**Student:** Why should phase shifts count the electrons around a donor?

**Lecturer:** Put one donor of charge $Ze$ in independent electrons on a neutralising background at zero temperature. Assume two spins, $g$ isotropic parabolic valleys of mass $m$, and a screened central potential that mixes no valleys. The density is $n=gk_F^3/3\pi^2$. Radial waves approach $\sin(kr-l\pi/2+\delta_l)/kr$, with $\delta_l(k)$ continuous and zero at infinite $k$. A distant wall at $R$ makes $kR-l\pi/2+\delta_l$ a multiple of $\pi$, so the density of states changes by

$$\Delta\rho(E)=\frac{2g}{\pi}\sum_l(2l+1)\frac{d\delta_l}{dE}.$$

**Student:** That misses bound states.

**Lecturer:** Without a zero-energy resonance, Levinson's theorem gives $\delta_l(0)/\pi$ of them per channel. They cancel the lower limit of the energy integral, so complete screening requires the Friedel sum rule

$$Z=\frac{2g}{\pi}\sum_l(2l+1)\,\delta_l(k_F).$$

For the density change, sum the changes of the squared radial waves with weights $2l+1$ and integrate with $gk^2dk/\pi^2$. Using $\sin^2(\theta+\delta)-\sin^2\theta=\sin\delta\,\sin(2\theta+\delta)$ and integrating by parts leaves, at large $r$ and with phases taken at $k_F$,

$$\delta n\to-\frac{g}{2\pi^2r^3}\sum_l(2l+1)(-1)^l\sin\delta_l\cos(2k_Fr+\delta_l).$$

**Student:** One rule cannot fix infinitely many phases.

**Lecturer:** Choose the model potential $V=-Ze^2e^{-qr}/4\pi\varepsilon\varepsilon_0r$ and let the rule fix $q$. With the Bohr radius $a=4\pi\varepsilon\varepsilon_0\hbar^2/me^2$, dimensional analysis leaves $Z$, $g$ and $k_Fa$, plus $k_Fr$ for distance and $k_BT/E_F$ for temperature. The first Born phases are

$$\delta_l=\frac{2Zk}{a}\int_0^\infty re^{-qr}j_l^2(kr)\,dr.$$

The spherical Bessel functions obey $\sum(2l+1)j_l^2=1$, so the weighted phase sum is $2Zk/aq^2$. Hence $q^2=4gk_F/\pi a$ and $\Delta\rho(E_F)=Z/2E_F$. Define

$$s=\frac{q^2}{4k_F^2}=\frac{g}{\pi k_Fa}\propto g^{4/3}n^{-1/3}.$$

Adding valleys raises $s$, as does lowering the density.

**Student:** Why not keep $l=0$ and drop the rest?

**Lecturer:** Its share of the screening charge is

$$w=\frac{2g\delta_0}{\pi Z}=s\ln(1+1/s).$$

For large $s$, $w\simeq1-1/2s$. For small $s$, $w\simeq s\ln(1/s)+s^2$, and higher waves take over. The crossover $w=1/2$ lies at $s$ = 0.398.

The tail contains every wave. To first order, $\sum(2l+1)(-1)^lj_l^2(kr)=\sin(2kr)/2kr$ gives

$$\delta n\to-\frac{ZA\cos 2k_Fr}{4\pi r^3},\qquad A=\frac{s}{1+s}.$$

Thus $A\simeq s-s^2$ for small $s$ and $A\simeq1-1/s$ for large $s$, with the crossover at $s=1$.

**Student:** Your tail diverges at the donor. Where does it begin?

**Lecturer:** Lindhard's linear response gives $\delta n$ the Fourier transform $ZsF(x)/(x^2+s)$, where $x$ is the wave number divided by $2k_F$ and

$$F=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.$$

On inversion, with $y=2k_Fr$, the branch cut and the pole at $x=i\sqrt s$ yield

$$\delta n=\frac{Zsk_F^2}{2\pi r}\int_0^1\frac{1-x^2}{x^2+s}\left(\cos xy-e^{-qr}\right)dx.$$

For $y\ll1$ and $qr\ll1$, expanding the bracket gives a finite cusp:

$$\delta n\simeq\frac{Zs^{3/2}k_F^3I}{\pi}-\frac{2Zn}{a}r,\qquad I=\int_0^1\frac{1-x^2}{x^2+s}\,dx.$$

For large $y$, repeated integration by parts recovers the tail, with $\cos y$ replaced by

$$\cos y+\frac{3-s}{1+s}\,\frac{\sin y}{y}+O(y^{-2}).$$

The tail therefore dominates once $y\gg1$ and $Ie^{-qr}\ll2/[(1+s)y^2]$.

**Student:** I distrust Born. Your $\delta_0$ stays below $\pi Z/2g$, yet at low density $q$ vanishes and the potential becomes bare Coulomb.

**Lecturer:** Then compute the next order. Through second order, the weighted phase sum equals $k$ times the real part of the forward amplitude. The second Born amplitude contains the self-convolution of $e^{-qr}/r$, which is $2\pi e^{-qr}/q$. It adds

$$\frac{Z^2}{a^2q}\int_0^\infty e^{-qr}\sin 2kr\,dr=\frac{2Z^2k}{a^2q(q^2+4k^2)}.$$

At $k_F$ and unchanged $q$, the ratio to the first-order sum is

$$\eta=\frac{\pi Z}{2g}\,\frac{s^{3/2}}{1+s}.$$

The last factor behaves as $s^{3/2}(1-s)$ for small $s$ and $\sqrt s\,(1-1/s)$ for large $s$. Our first-order results presuppose $\eta\ll1$, and your objection stands: $\eta$ grows without bound as $n\to0$.

**Student:** Temperature must blur the Fermi edge that makes the tail.

**Lecturer:** It averages the zero-temperature result over Fermi energies $E$ with weight $1/\{4k_BT\cosh^2[(E-E_F)/2k_BT]\}$. For $k_BT\ll E_F$, linearise $k$ in $E$ and hold the amplitude and chemical potential fixed. The Fourier transform of the weight multiplies the tail by

$$\frac{t}{\sinh t},\qquad t=\frac rL,\qquad L=\frac{\hbar^2k_F}{2\pi mk_BT}.$$

This factor is $1-t^2/6$ for small $t$ and $2te^{-t}(1+e^{-2t})$ for large $t$, so the power law crosses over to exponential decay near $r=L$.

**Student:** Which regime holds for donors in silicon?

**Lecturer:** Take $Z$ = 1 and silicon's $\varepsilon$ = 11.7 (compiled room-temperature value, Ioffe Institute), held fixed. Assume $g$ = 6 and $m/m_e$ = 0.3, so the numbers belong to this model. Then $a$ = 2.06 nm, and with $L$ evaluated at 10 K:

| $n$ (cm⁻³) | $s$ | $w$ | $A$ | $\eta$ | Period $\pi/k_F$ (nm) | $L$ (nm) |
|---|---|---|---|---|---|---|
| 10¹⁹ | 2.52 | 0.842 | 0.716 | 0.298 | 8.56 | 17.2 |
| 10²⁰ | 1.17 | 0.723 | 0.539 | 0.153 | 3.98 | 37.1 |
| 10²¹ | 0.544 | 0.567 | 0.352 | 0.0680 | 1.85 | 79.9 |

In all three rows $k_BT/E_F$ is below a tenth, $\eta$ is below a third, and $l=0$ carries more than half the charge.

The crossover densities follow from $n=g^4/(3\pi^5a^3s^3)$: $\eta=1$ at 3.6 × 10¹⁶ cm⁻³, $s=1$ at 1.6 × 10²⁰ cm⁻³, and $w=1/2$ at 2.5 × 10²¹ cm⁻³. The amplitude crossover thus falls inside the tabulated range.

The $l=0$ share $w$ and the tail amplitude $A$ both rise towards 1 as the density falls, but $\eta$ rises too and passes 1, so the first-order results cannot be trusted at the dilute end. The curves show these three zero-temperature quantities against $n$ for $Z$ = 1, $g$ = 6 and $a$ = 2.06 nm, with vertical lines at the three crossover densities.

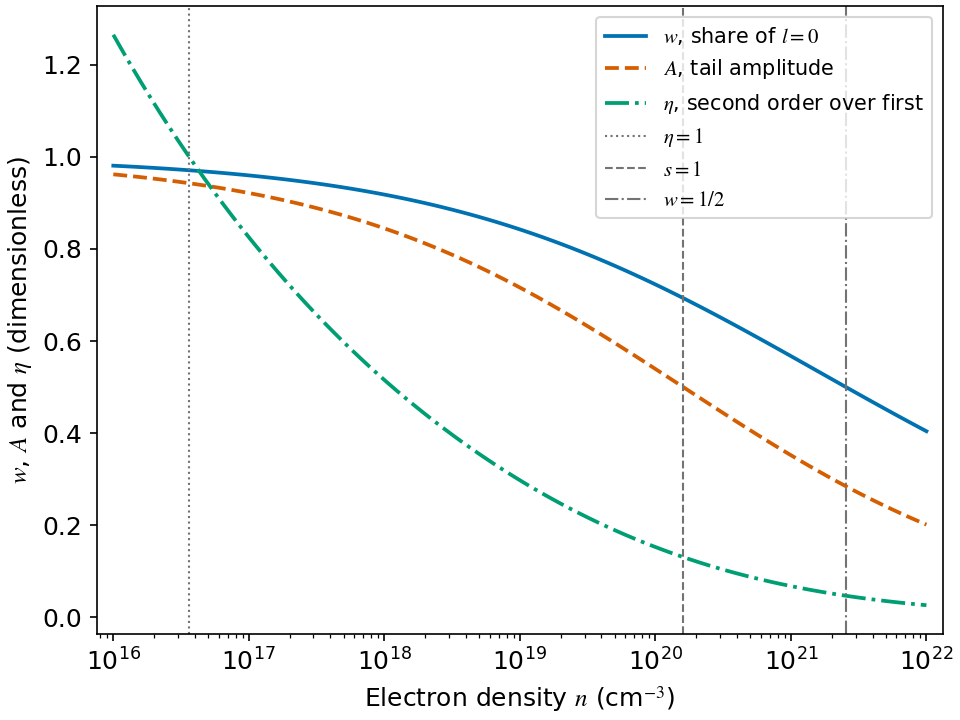

